# Parallel-curve bias and corner threshold of a spacer edge

## Premises and dimensionless groups

I describe the resist edge in top view by $y=h(x)$, with resist below and the TiO₂ spacer above. The film is conformal: it covers every point within distance $s$ of the resist. Its outer edge is then

$$H(X)=\max_{|X-x|\le s}\left[h(x)+\sqrt{s^2-(X-x)^2}\right].$$

The ripple is $h=A\cos kx$ with $k=2\pi/\lambda$, so $A$ is half the peak-to-valley height. The mean transverse width is $W=\langle H\rangle-\langle h\rangle$, averaged along the line over one period, and I call $W-s$ the bias.

Three lengths $s,A,\lambda$ leave two independent ratios:

$$\varepsilon=kA,\qquad q=sAk^2,\qquad \frac{W}{s}=F(\varepsilon,q).$$

Here $\varepsilon$ is the largest slope and $q$ is the film thickness times the largest edge curvature. TiO₂ enters through $s$ alone.

For $s=$ 8 nm, $A=$ 1.5 nm and $\lambda=$ 25 nm I get $\varepsilon=$ 0.377 and $q=$ 0.758.

## Where the threshold lies

The maximum is reached along a normal to the resist edge, which gives the parallel curve

$$X=x-\frac{s\,h'}{\sqrt{1+h'^2}},\qquad Y=h+\frac{s}{\sqrt{1+h'^2}}.$$

Differentiation gives

$$\frac{dX}{dx}=1-s\kappa,\qquad \kappa=\frac{h''}{(1+h'^2)^{3/2}},\qquad \frac{dY}{dx}=h'\frac{dX}{dx}.$$

At a trough of the cosine $h''$ is largest and $h'=0$, so $\kappa_{\max}=Ak^2$. Hence $X$ increases strictly with $x$ as long as $q\le1$, and the parallel curve is a single-valued edge. The threshold thickness is

$$s_c=\frac{1}{Ak^2}.$$

At $q=1$ the expansion about the trough, with $u$ measured from it, starts as $X\propto u^3$. The edge slope $h'\propto u\propto X^{1/3}$ is continuous, but the edge curvature diverges. For $q>1$ the parallel curve folds back and has two cusps. The film covers the folded part, so the outer edge itself has a corner.

In this setting $s_c=$ 10.6 nm. At fixed $s$ and $A$ the threshold wavelength is $2\pi\sqrt{sA}=$ 21.8 nm; at fixed $s$ and $\lambda$ the threshold amplitude is $1/(sk^2)=$ 1.98 nm. The 8 nm spacer is below threshold.

## Below threshold: $q\le1$

**Mean width.** I set $h'=\tan\theta$, so $X=x-s\sin\theta$ and $Y=h+s\cos\theta$. Then

$$\int Y\,dX=\int h\,dx+s\int\cos\theta\,dx-s\int h\,d(\sin\theta)-s^2\int\cos^2\theta\,d\theta .$$

The last integral vanishes over a period. Integrating the third by parts turns it into $+s\int h'\sin\theta\,dx$, and $\cos\theta+\tan\theta\sin\theta=1/\cos\theta$. Therefore

$$W=s\left\langle\sqrt{1+h'^2}\right\rangle=s+\frac s2\langle h'^2\rangle-\frac s8\langle h'^4\rangle+\dots$$

For the cosine,

$$W-s=s\left(\frac{\varepsilon^2}{4}-\frac{3\varepsilon^4}{64}+\dots\right).$$

The leading bias is 0.284 nm. The full average gives 0.277 nm, hence $W=$ 8.277 nm.

**Roughness.** The edge advances along its normal at unit rate in $s$, so $\partial H/\partial s=\sqrt{1+H_X^2}$ with $H=h$ at $s=0$. Solving order by order in $h$,

$$H=s+h+\frac s2h'^2+\frac{s^2}{2}h'^2h''+O(h^4).$$

There is no linear smoothing: to first order the ripple is copied unchanged. For the cosine,

$$H=s+A\cos kX+\frac{s\varepsilon^2}{4}(1-\cos2kX)-\frac{Aq^2}{8}(\cos kX-\cos3kX)+\dots$$

The fundamental first shrinks at third order, to $A(1-q^2/8)$. This estimate is 1.39 nm here; the Fourier integral of the full parallel curve gives 1.40 nm. The peak-to-valley height stays $2A$ up to threshold, because crest and trough both advance by $s$.

## Just above threshold: $q=1+\delta$

With $u$ measured from a trough, the film covers the part $|u|<u_*$ of the parallel curve, where $X(u_*)=0$. To leading order in $\delta$,

$$X=-\delta u+\frac{k^2}{6}(1+3\varepsilon^2)u^3,\qquad u_*^2=\frac{6\delta}{k^2(1+3\varepsilon^2)}.$$

The slopes on the two sides of the corner are $\pm h'(u_*)$, with

$$h'(u_*)\simeq\varepsilon\sqrt{\frac{6\delta}{1+3\varepsilon^2}}.$$

Removing the fold subtracts its area from the integral for $W$. Since $dY=h'dX$ and $X=0$ at both ends, two integrations by parts give

$$W=s\left\langle\sqrt{1+h'^2}\right\rangle-\frac1\lambda\int_{-u_*}^{u_*}\frac{X^2h''}{2}\,du .$$

Inserting the cubic and $h''\simeq Ak^2$, the subtracted width is

$$\Delta W\simeq\frac{8\sqrt6}{35\pi}\,\frac{A\,\delta^{7/2}}{(1+3\varepsilon^2)^{3/2}}.$$

So the corner opens as $\delta^{1/2}$, while the mean width departs from the arc-length law as $\delta^{7/2}$.

## Far above threshold

**Thick film, $s\to\infty$ at fixed $A,\lambda$.** The maximising point lies near the nearest crest. With $X$ measured from that crest,

$$H-s=\max_x\left[A-\frac{x^2}{2s_c}-\frac{(X-x)^2}{2s}\right]+O(s^{-3})=A-\frac{X^2}{2(s+s_c)}+O(s^{-3}).$$

Averaging over $|X|\le\lambda/2$ gives the bias, and the value at $|X|=\lambda/2$ gives the peak-to-valley height $P$:

$$W-s=A-\frac{\lambda^2}{24(s+s_c)}+O(s^{-3}),\qquad P=\frac{\lambda^2}{8(s+s_c)}+O(s^{-3}).$$

The bias saturates at $A$, and the leading roughness $\lambda^2/(8s)$ no longer depends on $A$.

The plot below shows the peak-to-valley height of the outer edge against the spacer thickness, with $A=$ 1.5 nm and $\lambda=$ 25 nm held fixed. It stays at $2A$ up to $s_c=$ 10.6 nm, then falls and approaches the thick-film result $\lambda^2/[8(s+s_c)]$. The simpler form $\lambda^2/(8s)$ lies above this result and approaches it only when $s\gg s_c$.

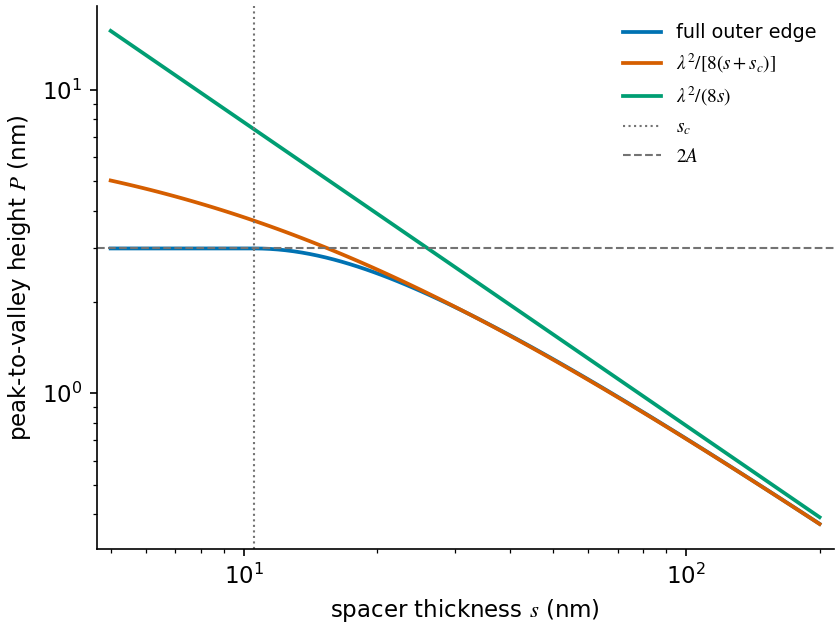

**Wavelength.** For $\lambda\to\infty$ at fixed $s,A$ the small-slope law becomes $W-s\simeq\pi^2sA^2/\lambda^2$. For $\lambda\to0$ the crest construction gives $W-s=A-\lambda^2/(24s)+O(\lambda^4)$.

**Amplitude.** For $A\to0$ the bias is $sk^2A^2/4$. For $A\to\infty$ with $s<\lambda/2$, the maximum selects the permitted $x$ closest to a crest, since any other choice loses height in proportion to $A$ and gains at most $s$. This gives $H\to A+\sqrt{s^2-X^2}$ for $|X|<s$ and $H\to A\cos k(|X|-s)$ for $s<|X|<\lambda/2$. Averaging,

$$W\to cA+\frac{\pi s^2}{2\lambda},\qquad c=\frac{2s}{\lambda}+\frac{\sin ks}{\pi}.$$

## Crossovers and numbers

I define a crossover as the intersection of leading asymptotes.

| Change of behaviour | Condition | In this setting |
|---|---|---|
| Smooth edge to corner | $q=1$ | $s=$ 10.6 nm |
| Peak-to-valley: $2A$ to $\lambda^2/(8s)$ | $q=\pi^2/4$ | $s=$ 26.0 nm |
| Bias in $s$: $s\varepsilon^2/4$ to $A$ | $q=4$ | $s=$ 42.2 nm |
| Bias in $\lambda$: $\pi^2sA^2/\lambda^2$ to $A$ | $\lambda=\pi\sqrt{sA}$ | $\lambda=$ 10.9 nm |
| Bias in $A$: $sk^2A^2/4$ to $cA$ | $q=4c$ | $A=$ 7.35 nm |

Keeping the ripple and changing the thickness, I integrate the outer edge with its covered fold removed:

| $s$ (nm) | $q$ | Bias (nm) | $s\varepsilon^2/4$ (nm) | $A-\lambda^2/[24(s+s_c)]$ (nm) |
|---|---|---|---|---|
| 8 | 0.758 | 0.277 | 0.284 | 0.0965 |
| 16 | 1.52 | 0.546 | 0.568 | 0.519 |
| 40 | 3.79 | 0.984 | 1.42 | 0.985 |
| 200 | 18.9 | 1.38 | 7.11 | 1.38 |

The first row is the small-slope regime below threshold; the last is the crest-controlled regime, where the bias approaches the ripple amplitude.